# Diameter response in pedestal growth

In pedestal growth a feed rod, the pedestal, is pushed upward into a molten zone that rests on its top, and a crystal is pulled upward out of that zone. Material that enters the zone and does not leave as crystal is stored in the melt. This balance fixes the steady crystal diameter. Together with a rule for the melt volume, it also fixes how much of a feed disturbance is frozen into the crystal. The model below has one state variable, the crystal cross-section, and its periodic response to a sinusoidal feed is built from two functions, a cosine and a sine.

## Premises and conventions

Speeds are measured in the frame of the heater and counted positive upward. The pedestal has a constant radius $R_p$, a cross-section $A_p=\pi R_p^2$ and a feed speed $v_p(t)>0$ with mean $\bar v_p$. The crystal is pulled at a constant speed $v_c>0$. At the growth front it has radius $R_c(t)$, diameter $D=2R_c$ and cross-section $A=\pi R_c^2$. Their steady values are $R_0$, $D_0$ and $A_0$.

Four premises define the model.

1. The melting front and the growth front are flat and at rest, a fixed height $h$ apart.
2. Pedestal, melt and crystal have the same constant density.
3. The whole cross-section of the pedestal melts into the zone, the growth front is the zone's sole outlet, and frozen material keeps its shape.
4. At each instant the melt is a cylinder with the cross-section of the crystal at the growth front, so its volume is $V=hA$.

Premises 1 and 4 take the place of a calculation of the heat flow and the meniscus shape.

## The balance and the steady diameter

Because the fronts are at rest, solid melts at the volume rate $A_pv_p$ and melt freezes at the volume rate $Av_c$. With equal densities, conservation of mass becomes conservation of volume, $dV/dt=A_pv_p-Av_c$. Inserting $V=hA$ gives

$$h\frac{dA}{dt}=A_p\,v_p(t)-v_c\,A. \tag{1}$$

For a constant feed $\bar v_p$, the area is steady when the right side vanishes, that is, when $A_0v_c=A_p\bar v_p$. Areas scale as squares of radii, so

$$\frac{R_0}{R_p}=\sqrt{\frac{\bar v_p}{v_c}}. \tag{2}$$

The zone height has dropped out, since a melt of constant volume passes on all that it receives.

Take a silicon test crystal of diameter 10 mm grown from a polysilicon core of diameter 30 mm. The radius ratio is 1/3, so the pull speed must be 9 times the mean feed speed. Assume a zone height of 12 mm and a pull speed of 0.05 mm/s. These and the later assumed values are model parameters, and the numbers that rest on them describe the model. Equation (2) then requires a mean feed speed of 0.00556 mm/s.

## One variable and one time constant

Define the relative deviations of area and feed speed,

$$a=\frac{A-A_0}{A_0},\qquad u=\frac{v_p-\bar v_p}{\bar v_p}.$$

Dividing equation (1) by $A_0v_c=A_p\bar v_p$ gives

$$\tau\frac{da}{dt}+a=u(t),\qquad \tau=\frac{h}{v_c}. \tag{3}$$

No term has been dropped, because at constant pull speed equation (1) is already linear in the area. The time constant $\tau$ is the time needed to grow one zone height of crystal, here 240 s.

Without storage, $h=0$, equation (3) would read $a=u$, and the area would copy the feed at every frequency. One storage variable is therefore the least that makes the response depend on frequency.

## Sinusoidal feed in closed form

Let the feed vary with angular frequency $\omega>0$ and period $T=2\pi/\omega$:

$$u(t)=\varepsilon\cos\omega t,\qquad 0<\varepsilon<1.$$

The limit on $\varepsilon$ keeps the feed speed positive. Differentiation turns a combination of $\cos\omega t$ and $\sin\omega t$ into another such combination, so we try

$$a(t)=C\cos\omega t+S\sin\omega t.$$

Write $x=\omega\tau=\omega h/v_c$. Substituting in equation (3) and matching the cosine and sine terms separately gives

$$\begin{pmatrix}1&x\\-x&1\end{pmatrix}\begin{pmatrix}C\\S\end{pmatrix}=\begin{pmatrix}\varepsilon\\0\end{pmatrix}.$$

The determinant is $1+x^2$, which is positive, and the solution is

$$C=\frac{\varepsilon}{1+x^2},\qquad S=\frac{\varepsilon x}{1+x^2}.$$

The amplitude is $\sqrt{C^2+S^2}$, and the phase lag $\varphi$ obeys $\tan\varphi=S/C$. Hence

$$a(t)=\varepsilon G\cos(\omega t-\varphi),\qquad G=\frac{1}{\sqrt{1+(\omega h/v_c)^2}},\qquad \varphi=\arctan\frac{\omega h}{v_c}. \tag{4}$$

The gain $G$ is the relative amplitude of the crystal area divided by the relative amplitude of the feed speed. It does not depend on $\varepsilon$.

Any other solution of equation (3) differs from this one by a multiple of $e^{-t/\tau}$. For a given starting value $a(0)$, the added term is $[a(0)-\varepsilon G^2]e^{-t/\tau}$. Every start therefore decays to the periodic state (4), and the steady state (2) is stable.

The two terms on the left of equation (3) show where the extra feed goes. The part frozen into the crystal is $a$, with amplitude $\varepsilon G$. The part stored in the melt is $\tau\,da/dt$, with amplitude $\varepsilon xG$. They are a quarter period apart, and the squares of their amplitudes add to $\varepsilon^2$. As $x\to0$ the crystal takes up the whole disturbance. As $x\to\infty$ the melt takes it up, and $G$ approaches $1/x$.

### The pattern along the crystal

The length grown in time $t$ is $z=v_ct$. A disturbance of period $T$ thus leaves a ripple of wavelength $\lambda=v_cT$, and

$$x=\frac{2\pi h}{\lambda}.$$

The gain is set by the ratio of zone height to ripple wavelength. At the corner $x=1$ it equals $1/\sqrt2$ and the lag is $\pi/4$. For the test crystal the corner lies at a period of 1508 s and a wavelength of 75.4 mm.

## From area to diameter

The diameter is $D=D_0\sqrt{1+a}$. Let $y=\varepsilon G$ be the relative area amplitude. Since $a$ swings between $-y$ and $+y$, the peak-to-peak diameter variation is

$$\Delta D=D_0\left(\sqrt{1+y}-\sqrt{1-y}\right)=D_0\,y\left(1+\frac{y^2}{8}+\dots\right). \tag{5}$$

To first order in $y$, the relative diameter amplitude is $\varepsilon G/2$, half that of the area, and $\Delta D=D_0\varepsilon G$. The small-disturbance condition enters at this step, through the square root.

For an assumed feed amplitude $\varepsilon$ of 0.05, equations (4) and (5) give the following values for the test crystal.

| Period $T$ (s) | Wavelength $\lambda$ (mm) | $x$ | Gain $G$ | Lag $\varphi$ (rad) | $\Delta D$ (mm) |
|---|---|---|---|---|---|
| 60 | 3 | 25.1 | 0.0398 | 1.53 | 0.0199 |
| 300 | 15 | 5.03 | 0.195 | 1.37 | 0.0976 |
| 1500 | 75 | 1.01 | 0.705 | 0.788 | 0.353 |
| 6000 | 300 | 0.251 | 0.970 | 0.246 | 0.485 |

The ratio of the full $\Delta D$ to its first-order value is $2/(\sqrt{1+y}+\sqrt{1-y})$, which increases with $y$. Because $y<\varepsilon$, the full value exceeds the first-order one by at most 0.0313 % at this feed amplitude, whatever the period.

### Meeting a diameter tolerance

Suppose that $\Delta D$ must not exceed 0.1 mm, and call the ratio of this tolerance to $D_0$ the number $d$. Squaring equation (5) at the limit gives $d^2=2-2\sqrt{1-y^2}$, so the largest allowed area amplitude is

$$y_{\max}=d\sqrt{1-d^2/4}.$$

A feed amplitude $\varepsilon\le y_{\max}$ meets the tolerance at every period. For a larger one, the condition $\varepsilon G\le y_{\max}$ becomes

$$T\le\frac{2\pi\tau}{\sqrt{(\varepsilon/y_{\max})^2-1}}.$$

Here $y_{\max}$ is 0.0100, and the longest allowed period is 308 s. The first two rows of the table meet the tolerance, and the last two exceed it.

### A position error in the feed drive

Let the pedestal position be $\bar v_pt+b\sin\omega t$, with an error amplitude $b$. The speed amplitude is then $\varepsilon=b\omega/\bar v_p$, and we require $b\omega<\bar v_p$. Using $\bar v_p\tau=hA_0/A_p$ in equation (4) gives

$$y=\frac{A_p\,b}{A_0\,h}\,\frac{x}{\sqrt{1+x^2}}. \tag{6}$$

At fixed $b$, the ripple grows with frequency, because the speed amplitude rises faster than the gain falls. It stays below $A_pb/(A_0h)$, the displaced feed volume divided by the melt volume.

Assume an error amplitude of 0.01 mm that repeats once per assumed feed travel of 1 mm. The period is 180 s, and the area amplitude is 0.00745, against the bound of 0.00750. The crystal carries a ripple of wavelength 9.0 mm with a peak-to-peak diameter variation of 0.0745 mm.

## Comparison with the general statement

### Any feed waveform

Multiplying equation (3) by $e^{t/\tau}$ and integrating gives the response to any bounded, piecewise continuous feed:

$$a(t)=a(0)\,e^{-t/\tau}+\frac1\tau\int_0^t e^{-s/\tau}\,u(t-s)\,ds. \tag{7}$$

Once the start lies in the remote past, the first term vanishes and the upper limit becomes infinite. The area is then a weighted average of the earlier feed, with a weight that falls by a factor $e$ for each zone height of crystal grown. For the waveform $e^{i\omega t}$ this average is

$$\frac1\tau\int_0^\infty e^{-s/\tau}e^{i\omega(t-s)}\,ds=\frac{e^{i\omega t}}{1+i\omega\tau}.$$

The factor $1/(1+i\omega\tau)$ has modulus $G$ and argument $-\varphi$. The real part therefore reproduces equation (4), and the two-function solution coincides with the general one for a sinusoidal feed.

For a feed step of size $u_0$ applied to the steady state, equation (7) gives $a=u_0(1-e^{-z/h})$, with $z$ the length grown since the step. The remaining change falls to one tenth after a length $h\ln10$, which is 27.6 mm for the test crystal.

### Any melt volume law

Keep premises 1 and 3 and relax the other two. Let pedestal, melt and crystal have constant densities $\rho_p$, $\rho_m$ and $\rho_c$. Let the melt volume be a smooth function $V(A)$ with a positive derivative $V'(A)$. The mass balance becomes

$$\rho_mV'(A)\frac{dA}{dt}=\rho_pA_pv_p-\rho_cAv_c.$$

Its steady state is

$$\frac{R_0}{R_p}=\sqrt{\frac{\rho_p\bar v_p}{\rho_cv_c}}.$$

Equation (2) thus holds for any such volume law and any melt density, provided that the two solids have equal densities. Dividing the balance by $\rho_cA_0v_c$ gives

$$\tau_g\,\frac{V'(A)}{V'(A_0)}\,\frac{da}{dt}+a=u,\qquad \tau_g=\frac{\rho_mV'(A_0)}{\rho_cv_c}. \tag{8}$$

The ratio $V'(A)/V'(A_0)$ differs from 1 by a term of order $a$. That term multiplies $da/dt$, so it contributes at second order in the disturbance. To first order, the general gain is

$$G=\frac{1}{\sqrt{1+(\omega\tau_g)^2}}. \tag{9}$$

For the cylinder with equal densities, $V'=h$ at every area. The ratio in equation (8) is then 1, $\tau_g=h/v_c$, and equation (9) becomes equation (4) with no restriction to first order.

### Cylinder and truncated cone

As a second volume law, assume equal densities and a melt shaped as a truncated cone of height $h$ that joins the rim of the pedestal to the rim of the crystal. Integrating its circular sections over the height gives

$$V=\frac h3\left(A_p+\sqrt{A_pA}+A\right),\qquad V'(A_0)=\frac h3\left(1+\frac{R_p}{2R_0}\right).$$

With $R_p/R_0=3$, the steady volume is $\tfrac{13}{3}hA_0$ and its derivative is $\tfrac56h$.

The second-order term shows in the time $t_1$ that the area needs to complete the fraction $1-1/e$ of its change after a feed step $u_0$. Separating variables in equation (8), with $A=A_0(1+a)$, gives

$$t_1=\tau_g\int_0^{u_0(1-1/e)}\frac{V'(A)}{V'(A_0)}\,\frac{da}{u_0-a}.$$

For the cylinder the integral equals 1 at any step size. The last row of the table uses an assumed step $u_0$ of 0.05.

| Quantity | Cylinder | Truncated cone |
|---|---|---|
| Melt volume $V(A_0)$ (cm³) | 0.942 | 4.08 |
| Residence time $V(A_0)/(A_0v_c)$ (s) | 240 | 1040 |
| Response time $\tau_g$ (s) | 240.0 | 200.0 |
| First-order gain at a period of 300 s | 0.195 | 0.232 |
| Step time $t_1$ (s) | 240.0 | 198.9 |

For the cone, $t_1$ is shorter than $\tau_g$ because $V'$ decreases as the crystal widens. Its first-order gain exceeds that of the cylinder by the factor $\sqrt{(1+x^2)/(1+(5x/6)^2)}$, which rises from 1 at low frequency toward 6/5 at high frequency.

The cone holds more than four times as much melt as the cylinder, yet it smooths a feed disturbance less. The response time is set by the change of melt volume per unit change of crystal area. Under premises 1 to 4 that derivative is the zone height, and the response time and the residence time both equal $h/v_c$.

The plot below shows the first-order gain of both melt shapes against the feed period for the test crystal, with $h$ = 12 mm and $v_c$ = 0.05 mm/s. Both gains approach 1 at long periods and fall in proportion to $T$ at short ones, with the cone slightly above the cylinder. The third curve puts the cone's residence time of 1040 s in place of its response time of 200 s in equation (9), and so wrongly predicts much stronger smoothing than the cylinder gives.

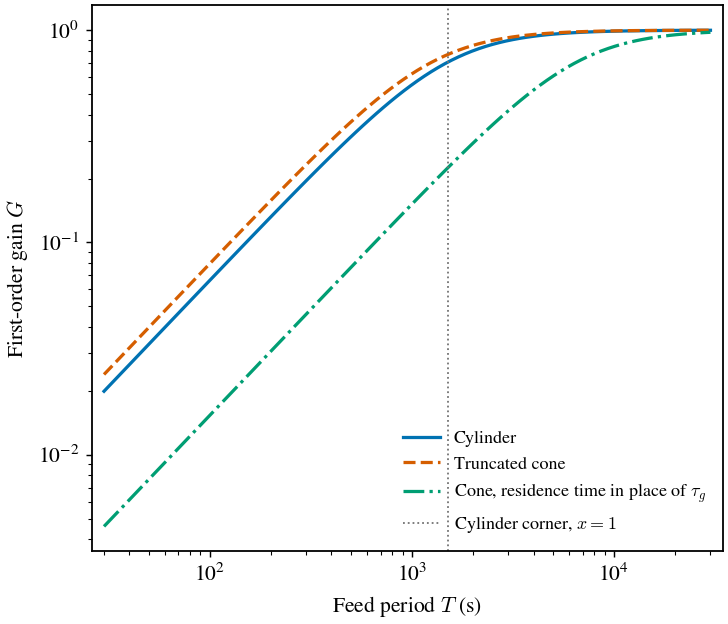

